Valley wave number and envelope radius of a donor pair from exchange data

The exchange splitting of two donors in silicon depends on their separation through a smooth envelope and through the interference of six conduction valleys. We derive this dependence, infer its three parameters from made-up splittings of donor pairs 12 to 15 nm apart, and carry the errors of the data through to the parameters.

The model

The host is a model of silicon: a diamond lattice with an assumed cubic cell edge d = 0.54 nm and six valleys at wave vectors k_μ of length k₀ along the positive and negative cube axes. Write k₀ = 2πκ/d with 0 < κ < 1. Donor A sits at the origin and donor B at a lattice translation R = (X, Y, Z) of length L. Each isolated donor binds one electron with energy E₀, in the orbitals

ψ_A(r) = F(r) Σ_μ φ_μ(r)/√6,  ψ_B(r) = ψ_A(r − R).

The valley weights are equal, and the envelope F(r) = (πa³)^(−1/2) exp(−|r|/a) is isotropic, with an effective Bohr radius a that is left free. The Bloch functions φ_μ have unit mean square, and those of opposite valleys are complex conjugates, so the orbitals are real.

We take the potentials to be isotropic and, like F, slowly varying, so that in every integral φ_μ*φ_ν is replaced by its mean δ_μν. Bloch's theorem gives φ_μ(r − R) = exp(−ik_μ·R) φ_μ(r). Hence ψ_A² becomes F², and the overlap density ψ_Aψ_B becomes f F(r)F(r − R), with

f = (1/6) Σ_μ exp(−ik_μ·R) = (cos k₀X + cos k₀Y + cos k₀Z)/3.  (1)

In the Heitler–London approximation the singlet and triplet have the spatial states ψ_A(1)ψ_B(2) ± ψ_B(1)ψ_A(2). Let W be the sum of the electron repulsion, the attraction of electron 1 to donor B and that of electron 2 to donor A. Define

S = ∫ψ_Aψ_B,  Q = ∬ψ_A²(1) W ψ_B²(2),  K = ∬ψ_A(1)ψ_B(1) W ψ_A(2)ψ_B(2).

The energies are 2E₀ + (Q ± K)/(1 ± S²), with the upper sign for the singlet. The triplet lies above the singlet by

J = 2(S²Q − K)/(1 − S⁴).

S contains the overlap density once, K twice and Q not at all. Thus S = fs and K = f²K_env, where K_env is the same integral for the envelopes alone and s = [1 + L/a + L²/(3a²)] exp(−L/a) is their overlap. Since |f| ≤ 1, dropping S⁴ makes a relative error of at most s⁴ and leaves

J(R) = J_env(L) [(cos k₀X + cos k₀Y + cos k₀Z)/3]²,  (2)

where J_env = 2(s²Q − K_env) is independent of direction. Each of its two terms contains two overlap densities, and we adopt for it the form

J_env(L) = J₀ (L/L₀)^p exp[−2(L − L₀)/a],  (3)

with a reference length L₀ and an assumed exponent p = 2.5.

By (1), f² is a sum of 36 terms exp[i(k_μ − k_ν)·R]/36. Averaged over the translations in a block that grows in all three directions, such a term tends to zero unless k_μ − k_ν is a reciprocal lattice vector. For 0 < κ < 1 this leaves the six terms with μ = ν, so

⟨J/J_env⟩ = ⟨f²⟩ = 1/6.  (4)

The data

The following splittings are made up for the exercise and rounded. Each ln J has an independent standard error σ = 0.03. The positions R = d(l, m, n) are taken as known.

Pair | (l, m, n) | L (nm) | J (μeV)
1 | (22, 0, 0) | 11.88 | 2.18
2 | (12, 12, 14) | 11.88 | 1.50
3 | (18, 12, 4) | 11.88 | 0.497
4 | (27, 0, 0) | 14.58 | 0.365

The task is to find κ, J₀ and a. With integer l, m and n, equation (1) is unchanged by κ → 1 − κ, so these data need a prior range for κ. We assume 0.8 ≤ κ ≤ 0.9.

Inversion

Pairs 1, 2 and 3 have the same length, which we choose as L₀ = 22d. The envelope cancels from their ratios. Writing f_i for the factor (1) of pair i, we have

J₁/J₂ = f₁²/f₂² = [(2 + cos 44πκ)/(2 cos 24πκ + cos 28πκ)]².  (5)

A scan of the assumed range finds five roots. Each predicts a splitting J₁f₃²/f₁² for pair 3:

Root κ | Predicted J₃ (μeV)
0.8032 | 1.8
0.8320 | 1.8
0.8501 | 0.52
0.8734 | 2.1
0.8941 | 0.033

The third root comes close to the given 0.497 μeV, and each of the others misses it by more than a factor of 3. We therefore take the third root, for which f₁² = 0.324 and f₄² = 0.972.

The splittings predicted for pairs 2 and 3 are compared with their given values across the assumed range of κ, with J₁ held at 2.18 μeV. The curve for pair 2 crosses the given J₂ = 1.50 μeV at the five roots of (5). Only at the marked root, κ = 0.8501, does the curve for pair 3 also lie close to its given value.

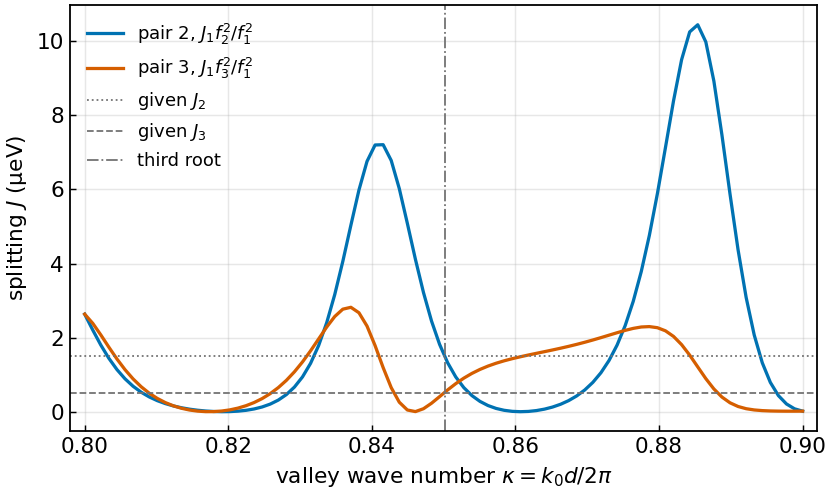

Pair 1 now gives the amplitude, and pair 4, longer by D = L₄ − L₀ = 2.70 nm, gives the radius:

J₀ = J₁/f₁² = 6.73 μeV,

a = 2D/[ln(J₀f₄²/J₄) + p ln(L₄/L₀)] = 1.59 nm.  (6)

With this radius s⁴ = 5.6 × 10⁻⁸ at L₀, which bounds the relative error of dropping S⁴ for all four pairs, because s decreases with L.

Fitting (3) directly to pairs 1 and 4, without valley factors, would give a = 2.35 nm. The radius (6) is smaller because f₄² exceeds f₁²: the more constructive interference at pair 4 hides part of the decay of the envelope.

Propagation of errors

Put y_i = ln J_i and b = 2/a. To first order in the errors, on the chosen branch, (2) and (3) give

δy_i = δ ln J₀ − (L_i − L₀) δb + g_i δκ,  (7)

where

g = ∂ ln f²/∂κ = −4π (l sin 2πκl + m sin 2πκm + n sin 2πκn)/(cos 2πκl + cos 2πκm + cos 2πκn).

The four sensitivities are g₁ = 155, g₂ = −131, g₃ = 465 and g₄ = 33.2. Solving (7) for pairs 1, 2 and 4 yields

δκ = (δy₁ − δy₂)/(g₁ − g₂),

δ ln J₀ = (g₁δy₂ − g₂δy₁)/(g₁ − g₂),

δb = [w δy₁ + (1 − w) δy₂ − δy₄]/D,

with w = (g₄ − g₂)/(g₁ − g₂) = 0.575. Independent errors add in quadrature, and δa = −a²δb/2. The standard errors are therefore

σ_κ = √2 σ/|g₁ − g₂|,

σ_J₀/J₀ = σ √(g₁² + g₂²)/|g₁ − g₂|,

σ_a = (a²σ/2D) √[1 + w² + (1 − w)²].  (8)

The parameters of the model are then

κ = 0.85012 ± 0.00015,

J₀ = (6.73 ± 0.14) μeV,

a = (1.589 ± 0.017) nm.

For the assumed cell edge, k₀ = 9.892 nm⁻¹. The site average (4), referred to the length L₀, is J₀/6 = (1.12 ± 0.02) μeV.

The error of κ is small because the phases accumulate over many cells, which makes |g₁ − g₂| = 286. Because g₁ and g₂ have opposite signs, (8) makes the relative error of J₀ smaller than that of a single datum. A calibration factor common to all splittings shifts every δy_i equally, so it rescales J₀ and leaves κ and a unchanged.

Pair 3 selected the branch but did not enter the values, so it provides a check. By (7), the logarithm of its prediction has the error v δy₁ + (1 − v) δy₂, with v = (g₃ − g₂)/(g₁ − g₂) = 2.09. The logarithm of the ratio of datum to prediction therefore has the standard error σ√[1 + v² + (1 − v)²] = 0.077. Its value, −0.042, lies within one standard error of zero.

Errors in the premises

The errors (8) hold for fixed p and known sites. Lowering p by 1/2 leaves κ and J₀ unchanged, but by (6) it raises a to 1.64 nm, a shift of more than 2σ_a.

If pair 4 actually sat one cell farther out, at (28, 0, 0), its f₄² would be 0.603 and (6) would give a = 2.15 nm, a shift of more than 20σ_a. That fit would reproduce J₁, J₂ and J₄ equally well and leave the residual of pair 3 unchanged. These four splittings thus test the interference factor at L₀, while the inferred radius rests on the assumed exponent and on the site assigned to pair 4.